\textbf{Question.} The energy of a neutral ionic crystal can be written as a sum in reciprocal space if each ion $q_i$ is replaced by a spherical cloud with form factor $f(k)$. For clouds that do not overlap I have Bertaut's formula
\begin{equation}
E=\frac{2\pi}{V}\sum_{\mathbf G\neq 0}\frac{|S(\mathbf G)|^2f(G)^2}{G^2}-\frac1\pi\sum_i q_i^2\int_0^\infty f(k)^2\,dk .
\end{equation}
How is it derived, and why does the profile drop out? How fast does the sum converge for uniform spheres, and for smoother clouds? And what has to be added if the clouds are Gaussian compensation charges as in PAW, which do overlap? An example with the structure of MgO would help.

\textbf{Answer.} This derivation treats overlapping clouds from the start. The formula then contains one extra pair sum, which vanishes when the clouds are disjoint and which is the correction needed for Gaussians.

\textbf{1. Premises and conventions}

I use Gaussian units, so two unit charges at distance $r$ have energy $1/r$. The cell has volume $V$, lattice vectors $\mathbf L$ and reciprocal vectors $\mathbf G$ with $e^{i\mathbf G\cdot\mathbf L}=1$. It holds point charges $q_i$ at distinct sites $\mathbf r_i$, with
\begin{equation}
\sum_i q_i=0,\qquad S(\mathbf G)=\sum_j q_j e^{-i\mathbf G\cdot\mathbf r_j}.
\end{equation}

The Coulomb series of a crystal depends on the order of summation, so the energy needs a definition. Let $\phi$ be the lattice-periodic solution of Poisson's equation for the point charges, with zero mean over the cell. The energy per cell is
\begin{equation}
E=\frac12\sum_i q_i\lim_{\mathbf r\to\mathbf r_i}\left[\phi(\mathbf r)-\frac{q_i}{|\mathbf r-\mathbf r_i|}\right].
\end{equation}
The bracket removes the potential of the ion itself. A constant $c$ added to $\phi$ would change $E$ by $\frac12c\sum_iq_i=0$.

Each ion gets the same cloud shape $\sigma(r)$: real, spherical, absolutely integrable and normalised to 1. Its form factor is
\begin{equation}
f(k)=\int\sigma(r)e^{-i\mathbf k\cdot\mathbf r}d^3r=4\pi\int_0^\infty\sigma(r)\frac{\sin kr}{kr}r^2dr ,
\end{equation}
which is real, with $f(0)=1$. I assume that $|f(k)|\le Ck^{-p}$ at large $k$ with some $p>1/2$, and that $\sigma$ either vanishes for $r>R$ or is a Gaussian.

\textbf{2. Two clouds}

The interaction energy of two unit clouds with centres a distance $s$ apart smears the Coulomb potential twice. It is therefore the potential $\psi(s)$ of one unit cloud with density $\sigma_2=\sigma*\sigma$, the convolution of $\sigma$ with itself. By the convolution theorem $\sigma_2$ has the form factor $f^2$. The transform of $1/r$ is $4\pi/k^2$, so
\begin{equation}
\psi(s)=\int\frac{d^3k}{(2\pi)^3}\frac{4\pi f(k)^2}{k^2}e^{i\mathbf k\cdot\mathbf s}
=\frac2\pi\int_0^\infty f(k)^2\frac{\sin ks}{ks}\,dk .
\end{equation}
The second form uses the angular integral of $e^{i\mathbf k\cdot\mathbf s}$, which is $4\pi\sin(ks)/(ks)$. The integral converges because $f$ is bounded and $2p>1$.

At $s=0$ the two clouds coincide. The self energy of one cloud is half of this interaction,
\begin{equation}
U=\frac12\psi(0)=\frac1\pi\int_0^\infty f(k)^2\,dk .
\end{equation}

Now define the difference between the point and the cloud interaction,
\begin{equation}
\Delta(s)=\frac1s-\psi(s).
\end{equation}
If $\sigma$ vanishes beyond $R$, then $\sigma_2$ vanishes beyond $2R$. By Newton's shell theorem the potential of $\sigma_2$ outside its support is that of a point charge, so
\begin{equation}
\Delta(s)=0\qquad\text{for } s\ge 2R .
\end{equation}

\textbf{3. The lattice of clouds}

Place a charge distribution $q_j\sigma_2$ on every site, and let $\chi$ be its periodic potential with zero mean. The density has Fourier coefficients $S(\mathbf G)f(G)^2/V$. Poisson's equation multiplies them by $4\pi/G^2$:
\begin{equation}
\chi(\mathbf r)=\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{S(\mathbf G)f(G)^2}{G^2}e^{i\mathbf G\cdot\mathbf r}.
\end{equation}
Since $\sum_iq_ie^{i\mathbf G\cdot\mathbf r_i}=S(\mathbf G)^*$,
\begin{equation}
\frac12\sum_iq_i\chi(\mathbf r_i)=\frac{2\pi}{V}\sum_{\mathbf G\ne0}\frac{|S(\mathbf G)|^2f(G)^2}{G^2}.
\end{equation}
This is the full electrostatic energy per cell of the lattice of clouds $q_i\sigma$, including the self energy of each cloud: one factor $f$ comes from the density that makes the potential, the other from the density that feels it.

\textbf{4. From clouds back to points}

The potentials $\phi$ and $\chi$ differ by a sum of localised terms,
\begin{equation}
D(\mathbf r)=\sum_{j,\mathbf L}q_j\,\Delta(|\mathbf r-\mathbf r_j-\mathbf L|).
\end{equation}
To prove it, note that $\Delta$ is the potential of a unit point charge minus that of $\sigma_2$. Hence $D$ has the same Laplacian as $\phi-\chi$, and $\phi-\chi-D$ is harmonic. It is also periodic and therefore bounded, so by Liouville's theorem it is a constant.

The constant follows from the cell averages. Those of $\phi$ and $\chi$ vanish by definition. The average of $D$ is
\begin{equation}
\frac1V\sum_jq_j\int\Delta(s)\,d^3s=0 ,
\end{equation}
because the integral is finite and the cell is neutral. The constant is zero, and $\phi=\chi+D$.

Insert this into the definition of $E$. Near $\mathbf r_i$ the term of $D$ that belongs to ion $i$ itself is $q_i/|\mathbf r-\mathbf r_i|-q_i\psi(|\mathbf r-\mathbf r_i|)$. Its singular part cancels against the bracket, and $-q_i\psi(0)=-2q_iU$ remains. With the result of section 3,
\begin{equation}
\begin{aligned}
E={}&\frac{2\pi}{V}\sum_{\mathbf G\ne0}\frac{|S(\mathbf G)|^2f(G)^2}{G^2}
-\frac1\pi\sum_iq_i^2\int_0^\infty f(k)^2dk\\
&+\frac12\sum_{i,j,\mathbf L}{}^{'}q_iq_j\,\Delta(|\mathbf r_i-\mathbf r_j-\mathbf L|).
\end{aligned}
\end{equation}
The prime omits $i=j$ at $\mathbf L=0$.

If the clouds do not overlap, every distance in the last sum is at least $2R$, and each $\Delta$ is zero. What remains is Bertaut's formula. The left side contains no $\sigma$, so the right side has the same value for every admissible profile: the change in the lattice energy of the clouds is cancelled by the change in their self energies.

\textbf{5. Uniform spheres and a smoother profile}

For a uniform sphere, $\sigma=3/(4\pi R^3)$ inside $R$. With $x=kR$,
\begin{equation}
f(k)=\frac{3(\sin x-x\cos x)}{x^3}.
\end{equation}
The potential inside a unit sphere is $(3R^2-r^2)/(2R^3)$. Half its average over the charge gives
\begin{equation}
U=\frac12\cdot\frac{3}{R^3}\int_0^R\frac{3R^2-r^2}{2R^3}\,r^2dr=\frac{3}{5R},
\end{equation}
so an ion has the self energy $3q_i^2/(5R)$.

A density that goes continuously to zero at the surface is $\sigma=\frac{15}{8\pi R^3}(1-r^2/R^2)$. Its form factor is
\begin{equation}
f(k)=\frac{15\left[(3-x^2)\sin x-3x\cos x\right]}{x^5}.
\end{equation}
The charge within radius $r<R$ is $Q(r)=\frac12(5r^3/R^3-3r^5/R^5)$, and $Q=1$ outside. The field energy is
\begin{equation}
U=\frac12\int_0^\infty\frac{Q(r)^2}{r^2}dr=\frac{3}{14R}+\frac1{2R}=\frac{5}{7R},
\end{equation}
where the first term comes from inside the cloud and the second from outside. At large $k$ the uniform sphere has $p=2$ and the parabolic cloud has $p=3$.

\textbf{6. Truncation error}

Let the sum run over $0<G\le G_{\max}$. All omitted terms are non-negative, so the truncated energy is never above the converged one.

For an upper bound on the error, use $|S|^2\le(\sum_i|q_i|)^2$ and $f^2\le C^2G^{-2p}$. Divide the omitted region into shells $2^nG_{\max}<G\le2^{n+1}G_{\max}$ with $n=0,1,2,\dots$ For large $G_{\max}$ the number of reciprocal vectors in a shell is at most a constant times $(2^nG_{\max})^3$, and each term is at most a constant times $(2^nG_{\max})^{-2p-2}$. The shells form a convergent geometric series, so
\begin{equation}
\delta E=O\!\left(G_{\max}^{\,1-2p}\right).
\end{equation}
This is $G_{\max}^{-3}$ for uniform spheres and $G_{\max}^{-5}$ for the parabolic cloud.

For the sphere the coefficient can be found too. Let the sites have rational fractional coordinates. Then $|S|^2$ is periodic on the reciprocal lattice, and its mean is $\sum_iq_i^2$, because the phases between distinct sites average to zero. The Landau--Hlawka theorem on lattice points in ellipsoids, applied to each class of vectors with equal phases, gives
\begin{equation}
\sum_{|\mathbf G|\le G}|S(\mathbf G)|^2=\frac{VG^3}{6\pi^2}\sum_iq_i^2+O(G^{3/2}).
\end{equation}
Write the tail as a Stieltjes integral over this counting function. The derivative of $f^2/G^2$ is $O(G^{-6})$, so after integration by parts the remainder contributes $O(G_{\max}^{-7/2})$. The leading term is
\begin{equation}
\delta E\simeq\frac1\pi\sum_iq_i^2\int_{G_{\max}}^\infty f(G)^2dG
\simeq\frac{3\sum_iq_i^2}{2\pi R^4G_{\max}^3}.
\end{equation}
The last step uses $f^2\simeq9\cos^2(GR)/(GR)^4$ and the mean value $1/2$ of $\cos^2$; the oscillating part integrates to $O(G_{\max}^{-4})$. Thus the power $-3$ is attained, and the parabolic cloud converges faster.

\textbf{7. Gaussian compensation charges}

Take the monopole compensation charge in the convention
\begin{equation}
\sigma(r)=\frac{e^{-r^2/r_c^2}}{\pi^{3/2}r_c^3},\qquad f(k)=e^{-k^2r_c^2/4}.
\end{equation}
The self energy per squared charge is
\begin{equation}
U=\frac1\pi\int_0^\infty e^{-k^2r_c^2/2}dk=\frac1{\sqrt{2\pi}\,r_c}.
\end{equation}
For the interaction of two clouds, differentiate $s\psi(s)$:
\begin{equation}
\frac{d(s\psi)}{ds}=\frac2\pi\int_0^\infty e^{-k^2r_c^2/2}\cos ks\,dk
=\sqrt{\frac2\pi}\,\frac{e^{-s^2/(2r_c^2)}}{r_c}.
\end{equation}
Since $s\psi$ vanishes at $s=0$, integration gives
\begin{equation}
\psi(s)=\frac{1}{s}\,\mathrm{erf}\frac{s}{\sqrt2\,r_c},\qquad
\Delta(s)=\frac{1}{s}\,\mathrm{erfc}\frac{s}{\sqrt2\,r_c}.
\end{equation}
A Gaussian has no finite radius, so $\Delta$ is positive at every distance and the pair sum must be kept:
\begin{equation}
\begin{aligned}
E={}&\frac{2\pi}{V}\sum_{\mathbf G\ne0}\frac{|S(\mathbf G)|^2}{G^2}e^{-G^2r_c^2/2}
-\frac{\sum_iq_i^2}{\sqrt{2\pi}\,r_c}\\
&+\frac12\sum_{i,j,\mathbf L}{}^{'}\frac{q_iq_j}{s}\,\mathrm{erfc}\frac{s}{\sqrt2\,r_c},
\qquad s=|\mathbf r_i-\mathbf r_j-\mathbf L| .
\end{aligned}
\end{equation}
This is Ewald's formula. To bound its reciprocal tail, split $e^{-G^2r_c^2/2}$ into two equal factors. One is at most $e^{-G_{\max}^2r_c^2/4}$ and the other keeps the sum finite, so the truncation error falls faster than any power of $G_{\max}$.

\textbf{8. Numbers for a model with the structure of MgO}

Consider a rock-salt model of MgO with an assumed cubic lattice constant $a=$ 4.2 Å and assumed site charges $\pm ze$ with $z=$ 2. Each charge is spread as a Gaussian compensation charge of assumed width $r_c=$ 0.8 Å. The result sought is the Madelung energy of this model per formula unit. In SI units each $q^2$ becomes $z^2K$ with $K=e^2/(4\pi\varepsilon_0)$.

The primitive cell has $V=a^3/4$ and two ions separated by $d=a/2$ along a cube axis. Its reciprocal vectors are $\mathbf G=(2\pi/a)(h,k,l)$ with indices all even or all odd. The structure factor vanishes for even indices, and $|S|^2=4q^2$ for odd ones. With $\nu=h^2+k^2+l^2$ the reciprocal term is
\begin{equation}
E_{\rm rec}=\frac{8z^2K}{\pi a}\sum_{h,k,l\ \rm odd}\frac{e^{-2\pi^2\nu r_c^2/a^2}}{\nu}.
\end{equation}
I include all odd indices up to 7 in magnitude. The two self energies are subtracted as
\begin{equation}
E_{\rm self}=\frac{2z^2K}{\sqrt{2\pi}\,r_c}.
\end{equation}
The neighbours of an ion lie at distances $\sqrt n\,d$, with $N_n=6,12,8,6,24,24$ for $n=1,\dots,6$. Their charges have the sign $(-1)^n$ relative to the central ion. The factor $1/2$ in the pair sum cancels the two choices of central ion, so the overlap correction from these six shells is
\begin{equation}
E_{\rm ov}=\frac{z^2K}{d}\sum_{n=1}^{6}\frac{(-1)^nN_n}{\sqrt n}\,\mathrm{erfc}\frac{\sqrt n\,d}{\sqrt2\,r_c}.
\end{equation}

The values per formula unit are

\begin{tabular}{lr}
Contribution & Energy (eV)\\
\hline
$E_{\rm rec}$ & 10.8931\\
$-E_{\rm self}$ & −57.4463\\
$E_{\rm ov}$ & −1.37884\\
\hline
$E$ & −47.932020
\end{tabular}

An independent value follows from Benson's series for the rock-salt Madelung constant referred to the nearest-neighbour distance,
\begin{equation}
M=12\pi\sum_{m,n=1,3,5,\dots}\mathrm{sech}^2\!\left(\frac\pi2\sqrt{m^2+n^2}\right).
\end{equation}
It gives $M=$ 1.7475646 and $-Mz^2K/d=$ −47.932020 eV, in agreement with the sum of the three contributions. Without the overlap correction, the energy of this model would come out 1.38 eV too high per formula unit.

The energy with all three contributions stays level as the Gaussian width $r_c$ changes, while the energy without $E_{\rm ov}$ climbs away from it as the clouds widen. Both are plotted per formula unit against $r_c$, with $a=$ 4.2 Å and $z=$ 2 held fixed. For narrow clouds the two curves merge, because the overlap correction becomes negligible there.

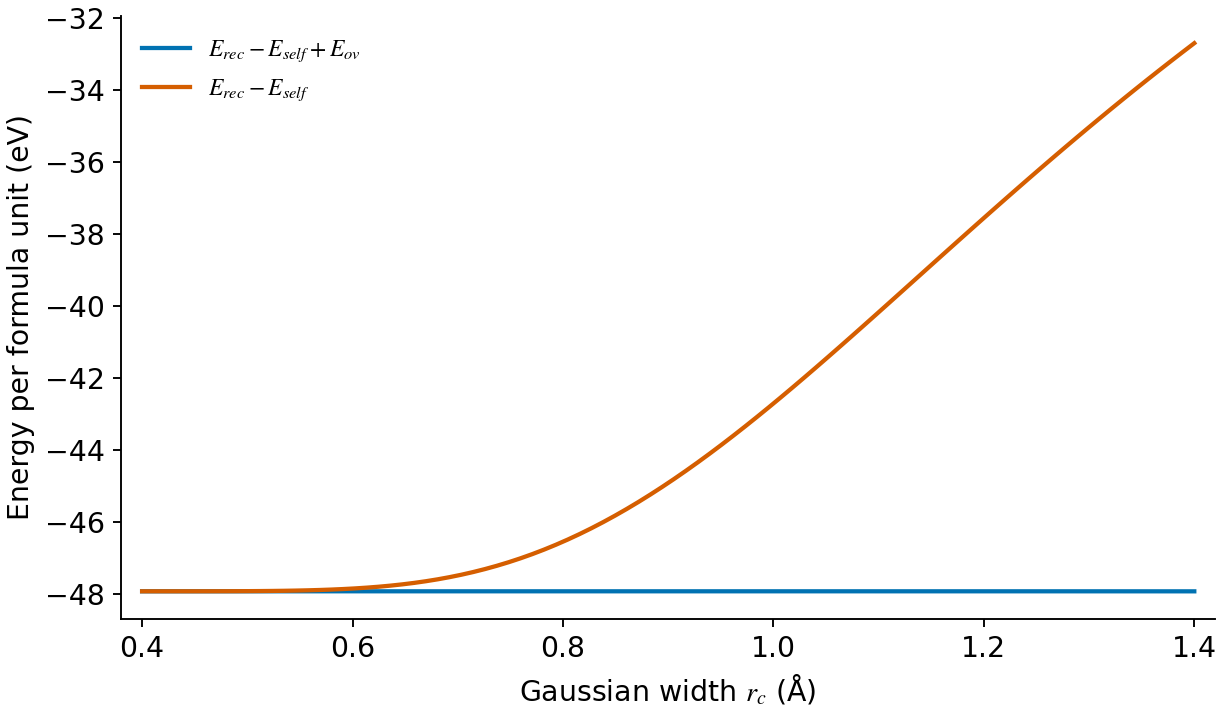

